# Reabsorption cascade and inner-filter correction

## Premises and conventions

An emitter has a ground state and one emitting state, which decays with a radiative rate constant $k_r$ and a nonradiative rate constant $k_{nr}$, both positive. Its intrinsic lifetime and quantum yield are

$$\tau=\frac{1}{k_r+k_{nr}},\qquad \Phi=k_r\tau . \tag{1}$$

Four premises hold throughout.

1. The excitation is weak: the ground state is not depleted, there is no stimulated emission, and excited emitters do not interact.
2. Each absorbed photon produces one emitting state. Its lifetime, yield, spectrum and angular distribution are the same whether the photon came from the pump or from another emitter.
3. Light travels along rays whose intensities add. Nothing scatters, and the host does not absorb.
4. The time of flight of a photon is set to zero.

The pump is a short pulse at $t=0$, and populations are counted per absorbed pump photon. The observed yield $\Phi_{\rm obs}$ is the number of emitted photons that leave the sample, in all directions and at all wavelengths, per absorbed pump photon.

## The absorbed fraction

A photon flux $I$ that crosses emitters of number density $\rho$ and absorption cross section $\sigma$ obeys $dI/dx=-\sigma\rho I$. Integration over a path $\ell$ gives the Beer–Lambert law,

$$\frac{I(\ell)}{I(0)}=10^{-A},\qquad A=\frac{\sigma\rho\ell}{\ln 10}, \tag{2}$$

where $A$ is the decadic absorbance. By premise 3 every photon removed from the ray has excited an emitter, so the absorbed fraction is $1-10^{-A}$. A photon that meets two consecutive segments, with absorbances $A_1$ and $A_2$, is absorbed in the second with probability

$$P=10^{-A_1}\left(1-10^{-A_2}\right). \tag{3}$$

## One site: the cascade

The smallest model has a single excited population $N(t)$ and one further parameter, the probability $a<1$ that an emitted photon is reabsorbed. Photons are emitted at the rate $k_rN$, and the fraction $a$ of them returns to the population:

$$\frac{dN}{dt}=-\frac{N}{\tau}+a\,k_rN,\qquad N(0)=1 . \tag{4}$$

The solution is $N=e^{-t/\tau_{\rm obs}}$ with $1/\tau_{\rm obs}=1/\tau-ak_r$. Photons leave the sample at the rate $(1-a)k_rN$, whose time integral is $(1-a)k_r\tau_{\rm obs}$. With $k_r=\Phi/\tau$ these two results become

$$\boxed{\;\Phi_{\rm obs}=\frac{\Phi\,(1-a)}{1-a\Phi},\qquad \tau_{\rm obs}=\frac{\tau}{1-a\Phi}\;} \tag{5}$$

To see the cascade inside Eq. (5), sort the excitations into generations by the number $m$ of reabsorptions that preceded them. Generation 0 is made by the pump and decays as $e^{-t/\tau}$. Each later generation starts from zero and is fed by the one before:

$$\frac{dN^{(m)}}{dt}=-\frac{N^{(m)}}{\tau}+ak_rN^{(m-1)},\qquad N^{(m)}(t)=\frac{1}{m!}\left(\frac{a\Phi t}{\tau}\right)^{m}e^{-t/\tau}. \tag{6}$$

The sum over $m$ is the exponential series and returns $e^{-(1-a\Phi)t/\tau}$. Since the time integral of $N^{(m)}$ is $\tau(a\Phi)^m$, generation $m$ delivers $\Phi(1-a)(a\Phi)^m$ escaping photons. This is the probability of $m$ rounds of emission and reabsorption followed by one emission and escape. The geometric series gives the yield again:

$$\Phi_{\rm obs}=\Phi(1-a)\sum_{m=0}^{\infty}(a\Phi)^m=\frac{\Phi(1-a)}{1-a\Phi}. \tag{7}$$

A photon of generation $m$ has waited in $m+1$ emitters and leaves after a mean time $(m+1)\tau$. Its generation holds the share $(1-a\Phi)(a\Phi)^m$ of the escaping light, and the average of $(m+1)\tau$ with these weights is $\tau_{\rm obs}$. The decay is thus lengthened although each emitter keeps its lifetime $\tau$.

Equation (5) has the consequences

$$\Phi-\Phi_{\rm obs}=\frac{a\Phi(1-\Phi)}{1-a\Phi},\qquad \frac{\Phi_{\rm obs}}{\tau_{\rm obs}}=(1-a)k_r,\qquad \frac{1-\Phi_{\rm obs}}{\tau_{\rm obs}}=k_{nr}. \tag{8}$$

The first shows that reabsorption lowers the yield, and that the loss vanishes as $\Phi\to1$, where the decay time still grows to $\tau/(1-a)$. The other two show that the apparent radiative rate constant is reduced by the factor $1-a$, while the apparent nonradiative one is unchanged. If $\tau$ is known from the dilute limit $a\to0$, the two observables determine the two unknowns:

$$\Phi=1-(1-\Phi_{\rm obs})\frac{\tau}{\tau_{\rm obs}},\qquad a=\frac{1}{\Phi}\left(1-\frac{\tau}{\tau_{\rm obs}}\right). \tag{9}$$

## Two cells: a concentrator plate

### The model

A plate of length $L$, thickness $h$ and refractive index $n$, surrounded by a medium of index 1, contains emitters that radiate isotropically. A ray at the angle $\theta$ to the plate normal is guided by total internal reflection if $\sin\theta>1/n$. Because $\cos\theta$ is uniformly distributed between $-1$ and $1$, the guided fraction is

$$\eta=\sqrt{1-1/n^2}. \tag{10}$$

Two sites are the fewest between which light can carry an excitation. The following rules define a two-site model of the plate.

- Unguided photons leave through the faces without being absorbed.
- Guided photons travel along the length of the plate, half in each direction, and leave at the two edges without reflection.
- A fraction $f$ of the emission lies in an overlap band, for which the full length $L$ has the absorbance $A$. The rest lies in a band of lower energy that is not absorbed.
- The plate is divided into two cells of length $L/2$. An excitation belongs to the cell in which the photon was absorbed, and each cell emits from its midpoint.

Write $g=\eta f$ for the probability that a photon is both guided and in the overlap band, and $q=10^{-A/4}$ for the transmission of half a cell in that band. Let $K_{ij}$ be the probability that a photon emitted in cell $j$ is absorbed in cell $i$. A guided photon crosses half of its own cell in either direction, and half of these photons then meet the whole of the other cell. Equation (3) gives

$$K_{11}=K_{22}=g(1-q),\qquad K_{12}=K_{21}=\tfrac12\,g\,q\,(1-q^2). \tag{11}$$

The populations obey

$$\frac{dN_i}{dt}=-\frac{N_i}{\tau}+k_r\sum_jK_{ij}N_j . \tag{12}$$

### Solution

Adding and subtracting the two equations decouples them. The sum $N_1+N_2$ obeys Eq. (4) with

$$a=K_{11}+K_{21}=g\left[1-\tfrac12\,(q+q^3)\right]. \tag{13}$$

The bracket is the mean of the absorbed fractions $1-10^{-A/4}$ and $1-10^{-3A/4}$ on the paths to the two edges. The difference $N_1-N_2$ obeys the same equation with $a$ replaced by $b=K_{11}-K_{21}$. If the pump excites cell 1,

$$N_{1,2}(t)=\tfrac12\left(e^{-t/\tau_{\rm obs}}\pm e^{-t/\tau_b}\right),\qquad \tau_b=\frac{\tau}{1-b\Phi}, \tag{14}$$

and $\tau_b<\tau_{\rm obs}$ because $b<a$. A photon escapes from either cell with the probability $1-a$, so the total escaping flux is $(1-a)k_r(N_1+N_2)$. The two-cell plate therefore obeys Eq. (5) without further approximation, with $a$ now fixed by the absorbance.

### Where the light leaves

An emitted photon leaves through a face with probability $1-\eta$. It reaches the edge next to its own cell with probability $p_{\rm near}$ and the opposite edge with probability $p_{\rm far}$:

$$p_{\rm near}=\tfrac12\,\eta\,(1-f+fq),\qquad p_{\rm far}=\tfrac12\,\eta\,(1-f+fq^3). \tag{15}$$

Their sum is $\eta-a$ and their difference is $K_{21}$. The cascade produces $\Phi/(1-a\Phi)$ emission events per absorbed pump photon, so the yield divides as

$$\Phi_{\rm edge}=\frac{\Phi(\eta-a)}{1-a\Phi},\qquad \Phi_{\rm face}=\frac{\Phi(1-\eta)}{1-a\Phi}. \tag{16}$$

Each re-emission is a new chance to leave through a face. For $a>0$ the edge yield therefore stays below $\eta$ even as $\Phi\to1$, where it tends to $(\eta-a)/(1-a)$. The share of the overlap band in the light from both edges together is the same in every generation:

$$f_{\rm edge}=\frac{g\,(q+q^3)}{2(\eta-a)}. \tag{17}$$

The edge next to the pumped cell receives the flux $k_r(p_{\rm near}N_1+p_{\rm far}N_2)$, and the other edge receives the same expression with $N_1$ and $N_2$ interchanged. With Eq. (14),

$$J_\pm(t)=\frac{k_r}{2}\left[(\eta-a)\,e^{-t/\tau_{\rm obs}}\pm K_{21}\,e^{-t/\tau_b}\right], \tag{18}$$

where the upper sign belongs to the edge next to the pumped cell. The mean arrival times, $\int tJ_\pm\,dt\big/\int J_\pm\,dt$, are

$$\bar t_\pm=\frac{(\eta-a)\,\tau_{\rm obs}^2\pm K_{21}\tau_b^2}{(\eta-a)\,\tau_{\rm obs}\pm K_{21}\tau_b}. \tag{19}$$

A detector at one edge thus records two exponentials, with $\bar t_+<\tau_{\rm obs}<\bar t_-$. The second exponential cancels when the two edges are added.

### Numbers for a CdSe/CdS model plate

Let the emitters be dots with a CdSe core of radius $r$ in a CdS shell of outer radius $R$. The compiled bulk band gaps (Abedi 2022) are 1.732 eV for CdSe and 2.482 eV for CdS. The model places both emission bands between these energies and the pump above the CdS gap, and it takes the shell to be transparent below that gap. The whole dot then absorbs the pump, while the core alone absorbs the overlap band. With the same absorption per unit volume assumed in both cases, the cross sections stand in the ratio $(R/r)^3$. A pump that falls normally on cell 1 and crosses it once, without reflection, meets the absorbance

$$A_p=\left(\frac Rr\right)^3\frac hL\,A . \tag{20}$$

The assumed parameters of the dots are $\Phi$ = 0.8, $\tau$ = 20 ns, $f$ = 0.6, $r$ = 2 nm and $R$ = 6 nm. Those assumed for the plate are $n$ = 1.5, $L$ = 100 mm, $h$ = 3 mm and $A$ = 1.2. All results below belong to this model.

Equations (10) to (13) give $\eta$ = 0.745, $q$ = 0.501, $K_{11}$ = 0.223, $K_{21}$ = 0.0839 and $a$ = 0.307. Each generation is smaller than the one before by the factor $a\Phi$ = 0.246. Generations 0, 1 and 2 supply 75.4 %, 18.5 % and 4.6 % of the escaping light. The sum of the series is $\Phi_{\rm obs}$ = 0.735, and the decay time is $\tau_{\rm obs}$ = 26.5 ns.

Of this yield, 0.465 leaves through the edges and 0.270 through the faces. Without reabsorption the edge yield would be $\Phi\eta$ = 0.596, and with reabsorption but no re-emission it would be $\Phi(\eta-a)$ = 0.351. The cascade thus returns part of the reabsorbed light to the edges. The share of the overlap band falls from 0.6 at emission to 0.320 at the edges, which shifts the mean photon energy there downward.

The second time constant is $\tau_b$ = 22.5 ns. The mean arrival time is 26.0 ns at the edge next to the pumped cell and 27.3 ns at the other edge.

Changing the density of dots scales $A$ and $A_p$ together. The table compares a quarter of the density, the density itself and four times the density. Its last column counts edge photons per incident pump photon.

| $A$ | $1-10^{-A_p}$ | $a$ | $\Phi_{\rm obs}$ | $\tau_{\rm obs}$ (ns) | $\Phi_{\rm edge}$ | $(1-10^{-A_p})\,\Phi_{\rm edge}$ |
|---|---|---|---|---|---|---|
| 0.300 | 0.429 | 0.126 | 0.778 | 22.2 | 0.551 | 0.236 |
| 1.20 | 0.893 | 0.307 | 0.735 | 26.5 | 0.465 | 0.415 |
| 4.80 | 1.00 | 0.433 | 0.694 | 30.6 | 0.382 | 0.382 |

The middle density delivers the most edge light of the three. At the lowest density less of the pump is absorbed, and at the highest the gain in absorption is outweighed by the fall in $\Phi_{\rm edge}$. As $A\to\infty$, Eq. (13) gives $a\to g$, so the decay time saturates at 31.1 ns and the edge yield at 0.371.

Which density of dots sends the most light to the edges? The plot follows the absorbed pump fraction, $\Phi_{\rm obs}$, $\Phi_{\rm edge}$ and the product $(1-10^{-A_p})\,\Phi_{\rm edge}$ as $A$ varies, with $\Phi$ = 0.8, $f$ = 0.6, $n$ = 1.5 and $A_p/A$ = 0.81 held fixed. The product first rises with the absorption of the pump, passes through a broad maximum near $A$ = 1.6, and then follows $\Phi_{\rm edge}$ down to its limit, because almost all of the pump is already absorbed while reabsorption still grows.

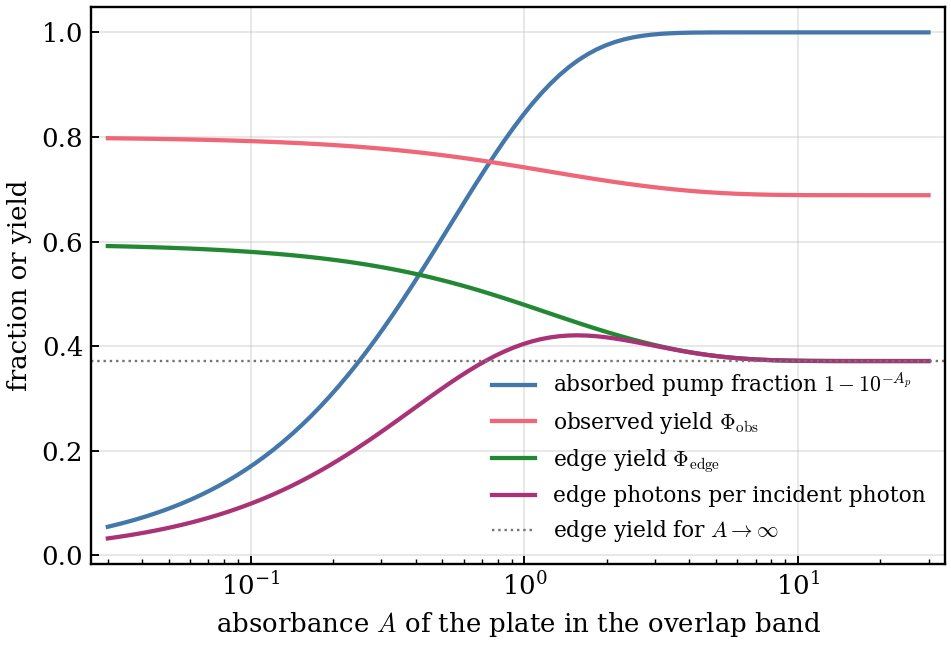

## The general statement

Equation (12) holds for any number of sites and any geometry that satisfies the four premises. A photon emitted at site $j$ is reabsorbed somewhere with the probability $a_j=\sum_iK_{ij}\le1$. Summing Eq. (12) over $i$ gives, for the total population $N=\sum_jN_j$,

$$\frac{dN}{dt}=-\frac N\tau+k_r\sum_ja_jN_j . \tag{21}$$

If all $a_j$ equal one value $a$, this is Eq. (4), and Eq. (5) follows for any distribution of the pump. In the two-cell plate the reflection symmetry between the cells secures this condition.

For unequal $a_j$, define $T_j=\int_0^\infty N_j\,dt$ and $T=\sum_jT_j$. These integrals are finite, because Eq. (21) with $a_j\le1$ makes $N$ fall at least as fast as $e^{-k_{nr}t}$. Integrating Eq. (12) gives the linear system

$$T_i-\Phi\sum_jK_{ij}T_j=\tau N_i(0). \tag{22}$$

Summing it over $i$, and using $\Phi_{\rm obs}=k_r\sum_j(1-a_j)T_j$, leads to

$$T=\frac{\tau}{1-\bar a\Phi},\qquad \Phi_{\rm obs}=\frac{\Phi(1-\bar a)}{1-\bar a\Phi},\qquad \bar a=\frac{\sum_ja_jT_j}{T}. \tag{23}$$

The form of Eq. (5) survives with two changes of meaning. The area $T$ under the population decay replaces the time constant of a single exponential. The probability $a$ becomes an average over all emission events, which lies between the smallest and the largest $a_j$ and depends on where the pump is absorbed.

A perfect mirror on the edge next to cell 2 shows both changes in the two-cell plate. Following the reflected ray through both cells with Eq. (3) changes the matrix to

$$K_{11}=g\left[1-q+\tfrac12q^5(1-q^2)\right],\qquad K_{22}=g\left[1-q+\tfrac12q(1-q^2)\right],$$

$$K_{12}=K_{21}=\tfrac12\,g\,q\,(1-q^4). \tag{24}$$

The column sums are $a_1=g[1-\tfrac12(q+q^7)]$ = 0.333 and $a_2=g[1-\tfrac12(q^3+q^5)]$ = 0.412. The population now contains two exponentials, with the time constants $\tau/(1-\Phi\lambda_\pm)$ set by the eigenvalues

$$\lambda_\pm=\tfrac12(K_{11}+K_{22})\pm\sqrt{\tfrac14(K_{11}-K_{22})^2+K_{12}^2}. \tag{25}$$

These time constants are 28.7 ns and 22.8 ns.

When cell 1 is pumped, Eq. (22) gives $T_2/T_1=\Phi K_{21}/(1-\Phi K_{22})$, so that $\bar a$ = 0.341, $\Phi_{\rm obs}$ = 0.725 and $T$ = 27.5 ns. When cell 2 is pumped, it gives $T_1/T_2=\Phi K_{12}/(1-\Phi K_{11})$, so that $\bar a$ = 0.405, $\Phi_{\rm obs}$ = 0.704 and $T$ = 29.6 ns. The same plate has a lower yield when it is pumped farther from its open edge.

## The inner-filter correction

Consider a square cell of side $d$ with nonreflecting walls, uniformly filled with emitters. The pump enters at $x=0$ and travels along $x$. The detector collects light that travels at right angles to it and leaves through the wall $y=0$. Let $A_{\rm ex}$ and $A_{\rm em}$ be the absorbances over the full width $d$ at the pump wavelength and at the detected wavelength. The collection efficiency is taken to be uniform over the observed volume and independent of $\rho$.

Define the signal $S$ as the count rate immediately after the pulse. All later generations start from zero, so $S$ contains no re-emitted light. The factors derived below apply equally to the part of a time-integrated signal that comes from generation 0.

A pulse of photon fluence $F_0$ creates the density of excitations $\sigma_{\rm ex}\rho F_0\,10^{-A_{\rm ex}x/d}$, where $\sigma_{\rm ex}$ is the cross section at the pump wavelength. A photon emitted at the depth $y$ reaches the wall with probability $10^{-A_{\rm em}y/d}$. Let $S_0$ be the signal with both attenuation factors replaced by 1, which is proportional to $k_r\sigma_{\rm ex}\rho F_0$. The smallest model observes a single point, at the centre $x=y=d/2$, and gives

$$\boxed{\;S=S_0\,10^{-(A_{\rm ex}+A_{\rm em})/2}\;} \tag{26}$$

Multiplying $S$ by $10^{(A_{\rm ex}+A_{\rm em})/2}$ therefore restores a signal proportional to the density. The uncorrected signal varies with density as $A_s10^{-A_s/2}$, where $A_s=A_{\rm ex}+A_{\rm em}$. It passes through a maximum at $A_s=2/\ln10$ = 0.869 and falls when more emitters are added.

For a finite observed volume, take a centred square of side $w\le d$ in the $xy$ plane, over whose width the incident pump is uniform. The average of the attenuation factors separates into two integrals of the form

$$\frac1w\int_{(d-w)/2}^{(d+w)/2}10^{-Ax/d}\,dx=10^{-A/2}\,\frac{\sinh u}{u},\qquad u=\frac{Aw\ln10}{2d}. \tag{27}$$

With $u_{\rm ex}$ and $u_{\rm em}$ formed from the two absorbances,

$$\frac{S}{S_0}=10^{-(A_{\rm ex}+A_{\rm em})/2}\;\frac{\sinh u_{\rm ex}}{u_{\rm ex}}\;\frac{\sinh u_{\rm em}}{u_{\rm em}}. \tag{28}$$

Equation (26) is the limit $w\to0$. Since $\sinh u/u=1+u^2/6+\dots$ exceeds 1 for $u>0$, the mid-cell correction overestimates $S_0$ for a finite window, by the relative amount $(u_{\rm ex}^2+u_{\rm em}^2)/6$ to leading order. For $w=d$, Eq. (27) equals $(1-10^{-A})/(A\ln10)$, the absorbed fraction divided by its linear approximation.

As an example, fill a cell of side $d$ = 10 mm with the model dots at 0.2 times the density of the plate with $A$ = 1.2, and detect in the overlap band. Equation (2) and the ratio of the cross sections give $A_{\rm em}$ = 0.0240 and $A_{\rm ex}$ = 0.648. The pump reaches the centre with the factor 0.474, and the emission leaves with the factor 0.973. Their product is 0.461, so the measured signal must be multiplied by 2.17. For a window of side $w$ = 4 mm, Eq. (28) gives $S/S_0$ = 0.468, and the mid-cell correction overestimates $S_0$ by 1.5 %.